# The passivation boundary of MO₃ without the ideal-solution assumption

## 1. Model and conventions

A film of a metal M (W or Mo) carries a layer of the trioxide and touches the liquid of a polishing slurry. The layer exchanges metal with the liquid through

$$\mathrm{MO_3(s)+H_2O\rightleftharpoons MO_4^{2-}+2H^+},\qquad K_s=10^{-\mathrm{p}K_s}. \tag{1}$$

Call the film *passivated* when reaction (1) does not run forward. The pH at which (1) is at equilibrium is the *passivation boundary* $\mathrm{pH}^*$. The assumption examined here is that the solution is ideal, so that the concentration of the metalate ion $\mathrm{MO_4^{2-}}$ may stand for its activity.

**Conventions.**

- $\log$ is to base 10 and $\ln$ to base $\mathrm e$. The elementary charge is $e$. Chemical potentials are per particle.
- A solute $j$ of charge number $z_j$ and molar concentration $c_j$ has $\mu_j=\mu_j^\circ+k_BT\ln a_j$, with activity $a_j=\gamma_jc_j/c^\circ$ and $c^\circ=1$ mol/L.
- The activity coefficients $\gamma_j$ tend to 1 at infinite dilution. $K_s$ refers to this standard state and does not depend on the composition of the liquid.
- Without an index, $a$, $\gamma$ and $c$ belong to the metalate.
- $\mathrm{pH}=-\log a_{\mathrm H}$ is defined by the proton activity.

**Premises kept throughout.**

- **P1.** The oxide and the water have unit activity.
- **P2.** All dissolved metal is the free ion $\mathrm{MO_4^{2-}}$. The model has no protonated, polymeric, complexed or paired forms.
- **P3.** The temperature is uniform, and the liquid next to the film is in equilibrium with the bulk liquid.
- **P4.** Each metalate ion is balanced by two monovalent cations. Recycling may add a fully dissociated 1:1 salt of concentration $c_s$. These ions make up the ionic strength; protons, hydroxide ions and abrasive particles are not counted in it.

By P4 the ionic strength is

$$I=\tfrac12\sum_j z_j^2c_j=\tfrac12\,(4c+2c+2c_s)=3c+c_s. \tag{2}$$

## 2. The boundary, and where ideality enters

The change in Gibbs energy per formula unit dissolved is

$$\Delta g=\mu_{\mathrm{MO_4}}+2\mu_{\mathrm H}-\mu_{\mathrm{MO_3}}-\mu_{\mathrm{H_2O}}.$$

Its standard part is $-k_BT\ln K_s$. With P1,

$$\Delta g=k_BT\ln\frac{a\,a_{\mathrm H}^2}{K_s}=2k_BT\ln10\;(\mathrm{pH}^*-\mathrm{pH}), \tag{3}$$

where

$$\boxed{\mathrm{pH}^*=\tfrac12\left(\mathrm pK_s+\log a\right).} \tag{4}$$

Above $\mathrm{pH}^*$, $\Delta g<0$ and the oxide dissolves. Below it, $\Delta g>0$ and the oxide is stable against dissolution. A tenfold rise in $a$ raises the boundary by half a unit; the factor $\tfrac12$ comes from the two protons in (1).

The activities in (3) may be taken in the bulk. Let a charged oxide surface hold the adjoining liquid at a potential $\phi_s$ relative to the bulk. By P3 the local metalate activity is $a\exp(2e\phi_s/k_BT)$ and the local proton activity is $a_{\mathrm H}\exp(-e\phi_s/k_BT)$. The two factors cancel in $a\,a_{\mathrm H}^2$.

Nothing has been assumed about $\gamma$ up to here. Ideality enters at the next step, when the slurry is specified by a concentration and one puts $a=c/c^\circ$ in (4):

$$\mathrm{pH}_0=\tfrac12\left(\mathrm pK_s+\log\frac{c}{c^\circ}\right). \tag{5}$$

Keeping $a=\gamma c/c^\circ$ gives instead

$$\mathrm{pH}^*=\mathrm{pH}_0+\delta,\qquad \delta=\tfrac12\log\gamma. \tag{6}$$

The whole effect of the assumption is thus contained in $k_BT\ln\gamma$, the work of interaction between one metalate ion and the other ions.

## 3. The activity coefficient of the metalate

Ideality is replaced by the premise of the Debye–Hückel model.

- **P5.** The solvent is a continuum of permittivity $\varepsilon_r\varepsilon_0$, which also fills the ions. No ion centre comes closer than a distance $d$ to another. The ions around a chosen ion follow a Boltzmann distribution in the mean potential, expanded to first order in that potential. The work of inserting an uncharged ion does not depend on the concentrations.

**Step 1: the screening equation.** Put an ion of charge $ze$ at the origin. Define the reduced potential and the Bjerrum length by

$$\psi=\frac{e\phi}{k_BT},\qquad \ell_B=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT}.$$

With bulk number densities $n_j=N_Ac_j$, Poisson's equation for $r>d$ reads

$$\nabla^2\psi=-4\pi\ell_B\sum_jz_jn_j\exp(-z_j\psi).$$

Expand the exponential as $1-z_j\psi$. The constant term vanishes because the bulk is neutral, $\sum_jz_jn_j=0$. The linear term gives

$$\frac1r\frac{\mathrm d^2(r\psi)}{\mathrm dr^2}=\kappa^2\psi,\qquad \kappa^2=8\pi\ell_BN_AI. \tag{7}$$

The length $1/\kappa$ is the screening length.

**Step 2: the potential.** The solution that vanishes at infinity is proportional to $\exp(-\kappa r)/r$. The sphere $r=d$ encloses the central charge alone, so Gauss's law requires $-d^2\psi'(d)=z\ell_B$. Hence

$$\psi(r)=\frac{z\ell_B}{1+\kappa d}\,\frac{\exp[-\kappa(r-d)]}{r},\qquad r\ge d. \tag{8}$$

**Step 3: the potential of the ion cloud.** For $r<d$ the potential is that of the bare ion plus a constant, $\psi=z\ell_B/r+\psi_c$. Continuity at $r=d$ fixes the constant:

$$\psi_c=\frac{z\ell_B}{d\,(1+\kappa d)}-\frac{z\ell_B}{d}=-\frac{z\ell_B\kappa}{1+\kappa d}. \tag{9}$$

The same value follows from adding up the shells of the cloud. Its charge density is $-e\kappa^2\psi/(4\pi\ell_B)$, so its potential at the origin is

$$\psi_c=-\kappa^2\int_d^\infty\psi(r)\,r\,\mathrm dr, \tag{10}$$

and inserting (8) returns (9). The cloud's potential has the sign opposite to that of the central charge.

**Step 4: the charging work.** Raise the central charge from $0$ to $ze$ at fixed bulk composition. The work done against the ion's own field does not depend on concentration and belongs to $\mu^\circ$. The work done against the cloud, in units of $k_BT$, is

$$\ln\gamma_z=\int_0^z\psi_c(z')\,\mathrm dz'=-\frac{z^2}{2}\,\frac{\ell_B\kappa}{1+\kappa d}. \tag{11}$$

The factor $\tfrac12$ arises because the cloud builds up in proportion to the charge. For the metalate, $z=-2$ and

$$\ln\gamma=-\frac{2\ell_B\kappa}{1+\kappa d}. \tag{12}$$

## 4. The first correction

Insert (12) in (6):

$$\boxed{\delta=-\frac{1}{\ln10}\,\frac{\ell_B\kappa}{1+\kappa d}.} \tag{13}$$

For $\kappa d<1$ this expands as $\delta=\delta_1(1-\kappa d+\dots)$. The leading term is the first correction to (5):

$$\boxed{\delta_1=-\frac{\ell_B\kappa}{\ln10}=-2A\sqrt{\frac{I}{c^\circ}},}\qquad A=\frac{\ell_B\sqrt{8\pi\ell_BN_Ac^\circ}}{2\ln10}. \tag{14}$$

To this order the boundary is

$$\mathrm{pH}^*=\tfrac12\left(\mathrm pK_s+\log\frac{c}{c^\circ}\right)-2A\sqrt{\frac{3c+c_s}{c^\circ}}. \tag{15}$$

Four consequences follow.

1. **Sign.** The shift is negative. The cloud lowers the chemical potential of the dissolved ion and leaves that of the solid unchanged, so a higher proton activity is needed to balance (1). The ideal formula overstates the passive range.
2. **Order.** The first correction goes as $\sqrt I$. Without added salt, a hundredfold dilution reduces it by a factor of ten.
3. **Independence of the metal.** Neither $\mathrm pK_s$ nor $d$ appears in $\delta_1$. At equal $I$, temperature and permittivity, the boundaries of WO₃ and MoO₃ receive the same first correction.
4. **Bound.** Since $\delta=\delta_1/(1+\kappa d)$, the shift lies between $\delta_1$ and zero for every $d>0$.

The bound gives a sufficient condition for (5) to agree with the corrected boundary within a tolerance of $\eta$ pH units:

$$\frac{I}{c^\circ}\le\left(\frac{\eta}{2A}\right)^2. \tag{16}$$

## 5. Size for a molybdenum film in recycled slurry

Take a molybdate concentration $c$ = 0.01 mol/L at $T$ = 298.15 K, at first with no added salt. The model has three assumed parameters: $\mathrm pK_s$ = 12 for the oxide, $\varepsilon_r$ = 78 for the liquid, and $d$ = 0.4 nm for the ions. All the numbers below belong to this model. The positions of the boundary depend on the assumed $\mathrm pK_s$; the shifts do not.

| Quantity | Value |
|---|---|
| Ionic strength $I$ | 0.03 mol/L |
| Bjerrum length $\ell_B$ | 0.719 nm |
| Screening length $1/\kappa$ | 1.75 nm |
| $\ell_B\kappa$ | 0.410 |
| $\kappa d$ | 0.228 |
| Coefficient $A$ | 0.515 |
| Ideal boundary $\mathrm{pH}_0$, from (5) | 5.00 |
| First correction $\delta_1$, from (14) | -0.178 |
| Shift with finite ion size $\delta$, from (13) | -0.145 |
| Activity coefficient $\gamma$, from (12) | 0.513 |
| Corrected boundary $\mathrm{pH}_0+\delta$ | 4.85 |

**The first correction lowers the boundary by 0.18 pH unit.** The finite ion size takes back 19% of this, leaving 0.145 unit. The molybdate then has about half its ideal activity. The shift amounts to 29% of the half unit produced by a tenfold change in $a$.

**Dependence on the ion size.** Assumed distances $d$ of 0.3 nm and 0.6 nm give shifts of -0.152 and -0.133. Doubling $d$ over this range changes the shift by less than a fifth.

**Dilution sufficient for ideality.** For $\eta$ = 0.05, condition (16) without salt is met up to $c$ = 0.79 mmol/L. The slurry is 13 times as concentrated, and its shift exceeds that tolerance.

The plot below shows the first correction (14) and the shift (13) for the three assumed ion sizes against the molybdate concentration, without salt, at $T$ = 298.15 K and $\varepsilon_r$ = 78. The curves merge on dilution and are still close together where $\delta_1$ crosses $-\eta$, at $c$ = 0.79 mmol/L. At the slurry's 10 mmol/L and beyond, $\delta_1$ increasingly overstates the size of the shift, the more so the larger the ions.

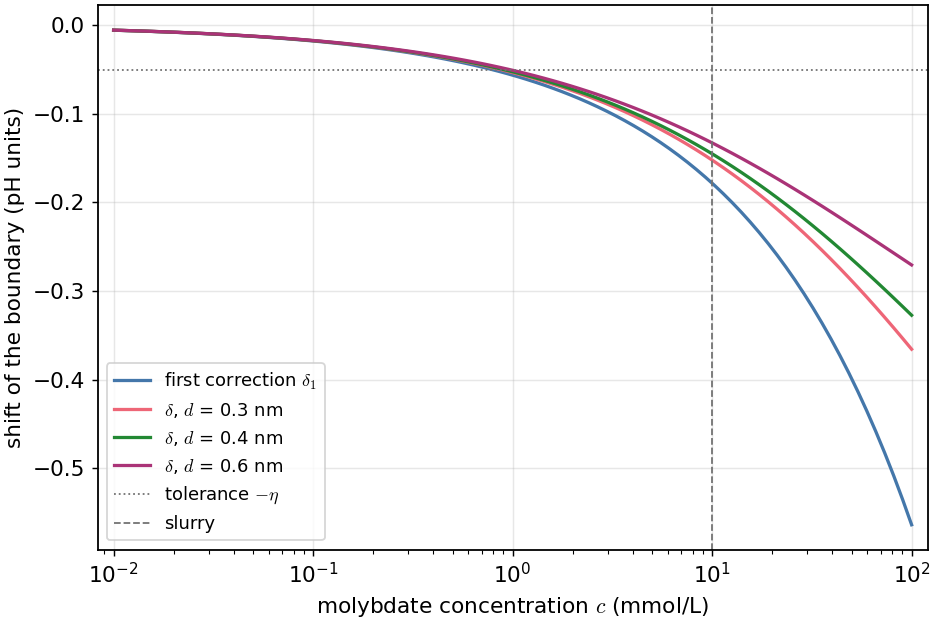

**A window with the wrong verdict.** For $\mathrm{pH}_0+\delta<\mathrm{pH}<\mathrm{pH}_0$, the ideal formula predicts a stable oxide while the corrected one predicts dissolution. Take a slurry held at pH 4.9, inside this window. With $\mathrm{pH}_0$ as the boundary, (3) gives $\Delta g$ = 12 meV per formula unit. With the corrected boundary it gives −5.3 meV. The difference is $k_BT\ln\gamma$ = −17.2 meV at any pH, and here it reverses the sign of the driving force.

## 6. The half-unit rule in terms of concentration

By (4), the boundary still moves half a unit per decade of *activity*. Per decade of *concentration* it moves less, because $\gamma$ falls as $c$ rises. From (2) and (7), at fixed $c_s$,

$$\frac{\partial\ln\kappa}{\partial\ln c}=\frac{3c}{2I},$$

and from (12),

$$\frac{\mathrm d\ln\gamma}{\mathrm d\ln\kappa}=-\frac{2\ell_B\kappa}{(1+\kappa d)^2}.$$

The chain rule applied to (5) and (6) gives the slope

$$S=\frac{\partial\,\mathrm{pH}^*}{\partial\log c}=\frac12-\frac{3c}{2I}\,\frac{\ell_B\kappa}{(1+\kappa d)^2}. \tag{17}$$

In the setting, $S$ = 0.364. Over the whole decade from 1 to 10 mmol/L the boundary rises by 0.41 unit, against $\tfrac12$ for an ideal solution.

**The slope stays positive.** For $x\ge0$,

$$\frac14-\frac{x}{(1+x)^2}=\frac{(1-x)^2}{4(1+x)^2}\ge0.$$

Put $x=\kappa d$ and use $3c\le I$. Then

$$S\ge\frac12-\frac{\ell_B}{8d}. \tag{18}$$

The right side is positive when $d>\ell_B/4$, and it equals 0.275 for the assumed parameters. In this model, therefore, adding molybdate with its counter-ions raises the boundary at every concentration. At given pH and $c_s$ there is a single saturating concentration.

**Saturation at the ideal boundary.** Hold the salt-free slurry at $\mathrm{pH}_0$ by adding a base with a monovalent cation. Each formula unit dissolved releases two protons, whose neutralisation brings in two cations, so (2) continues to hold with $c_s=0$. If enough oxide is present, dissolution stops at the concentration $c'$ for which

$$\gamma(c')\,c'=c. \tag{19}$$

Solving (19) with (12) gives $c'$ = 26.5 mmol/L, or 2.65 times the starting value. This exceeds the factor $1/\gamma$ = 1.95 taken at the starting composition, because the dissolved oxide raises the ionic strength and lowers $\gamma$ further. Held at $\mathrm{pH}_0$, this 10 mmol/L slurry, which (5) calls saturated, can in the corrected model take up more molybdate than it already holds.

## 7. Salt carried along by recycling

The salt does not appear in (1) or (5). It acts on the boundary through $\kappa$. The table evaluates (13), (14) and (17) for three molybdate concentrations and two assumed salt levels. Concentrations are in mmol/L, and $\mathrm{pH}^*=\mathrm{pH}_0+\delta$.

| $c$ | $c_s$ | $\mathrm{pH}_0$ | $\delta_1$ | $\delta$ | $\mathrm{pH}^*$ | $S$ |
|---|---|---|---|---|---|---|
| 0.1 | 0 | 4.00 | -0.018 | -0.017 | 3.98 | 0.480 |
| 1 | 0 | 4.50 | -0.056 | -0.053 | 4.45 | 0.444 |
| 10 | 0 | 5.00 | -0.178 | -0.145 | 4.85 | 0.364 |
| 10 | 30 | 5.00 | -0.252 | -0.191 | 4.81 | 0.417 |
| 10 | 100 | 5.00 | -0.371 | -0.251 | 4.75 | 0.455 |

At fixed $c$, salt has two effects.

- It lowers the boundary, since $\kappa/(1+\kappa d)$ increases with $\kappa$.
- It brings the slope back towards $\tfrac12$. Since $I\propto\kappa^2$, the term subtracted in (17) is proportional to $1/[\kappa(1+\kappa d)^2]$, which decreases with $\kappa$.

A slope near $\tfrac12$ is therefore no evidence of ideality. Of the three rows at the setting's molybdate concentration, the last has both the slope closest to $\tfrac12$ and the largest shift.

**Competition during recycling.** Let one pass add $\mathrm dc$ of molybdate and $\mathrm dc_s$ of salt. Differentiating (5) and (13) gives

$$\ln10\;\mathrm d\,\mathrm{pH}^*=\frac{\mathrm dc}{2c}-\frac{\ell_B\kappa}{(1+\kappa d)^2}\,\frac{3\,\mathrm dc+\mathrm dc_s}{2I}. \tag{20}$$

The first term is mass action and widens the passive range. The second is screening and narrows it. For $\mathrm dc>0$ the boundary falls when

$$\frac{\mathrm dc_s}{\mathrm dc}>\frac{I}{c}\,\frac{(1+\kappa d)^2}{\ell_B\kappa}-3. \tag{21}$$

Starting from the salt-free setting, the threshold is 8.0 formula units of salt per molybdate ion. Above it, the boundary moves in the direction opposite to that given by (5).

## 8. Dependence on the pH convention

No proton activity coefficient appears in (6), because pH was defined by activity. Suppose acidity is specified by concentration instead:

$$\mathrm{p[H]}=-\log\frac{c_{\mathrm H}}{c^\circ}=\mathrm{pH}+\log\gamma_{\mathrm H}.$$

With the same $d$ for all ions, (11) gives $\ln\gamma_{\mathrm H}=\tfrac14\ln\gamma$. The boundary on this scale is

$$\mathrm{p[H]}^*=\mathrm{pH}_0+\tfrac12\log\left(\gamma\,\gamma_{\mathrm H}^2\right)=\mathrm{pH}_0+\tfrac32\,\delta. \tag{22}$$

In the setting the shift is -0.218 on the concentration scale, against -0.145 on the activity scale. Both describe the same liquid in equilibrium with the oxide.

A change of convention for single-ion activities adds $z_j\lambda$ to each $\ln\gamma_j$, with $\lambda$ common to all ions. It moves pH and $\mathrm{pH}^*$ by the same amount, $-\lambda/\ln10$, and cancels in $\gamma\gamma_{\mathrm H}^2$. Hence $\Delta g$ and (22) are unaffected by it. The values of $\delta$ above use the convention fixed by (11).

## 9. Range of validity

The expansion in P5 has the parameter $|z_j\psi|$. Around a metalate ion, let $r_j$ be the radius at which (8) makes this parameter equal to 1 for ions of charge number $z_j$. By (10), the shell $d<r<r_j$ supplies the fraction

$$f_j=1-\exp[-\kappa(r_j-d)] \tag{23}$$

of the cloud potential, and so of $\delta$. Equation (8) gives $|\psi|\le2\ell_B/r$, whence $r_j\le2|z_j|\ell_B$ and $f_j\le2|z_j|\ell_B\kappa$. The fraction vanishes as $I\to0$. In that limit the correction comes from distances at which the expansion parameter is below 1.

In the salt-free setting, $r_j$ is 0.89 nm for the monovalent cations and 1.4 nm for the other molybdate ions. The corresponding fractions are 24% and 42%. At this concentration the linearisation is thus a premise imposed on an appreciable part of the cloud, and the quoted shifts are those of the linearised model.

The activity form (4) rests on P1 and P3. Reading $c$ in (5) and (6) as the total dissolved metal adds P2. The shift (13) and the slope (17) add P4 and P5, and their reduction to the first correction (15) further requires $\kappa d\ll1$.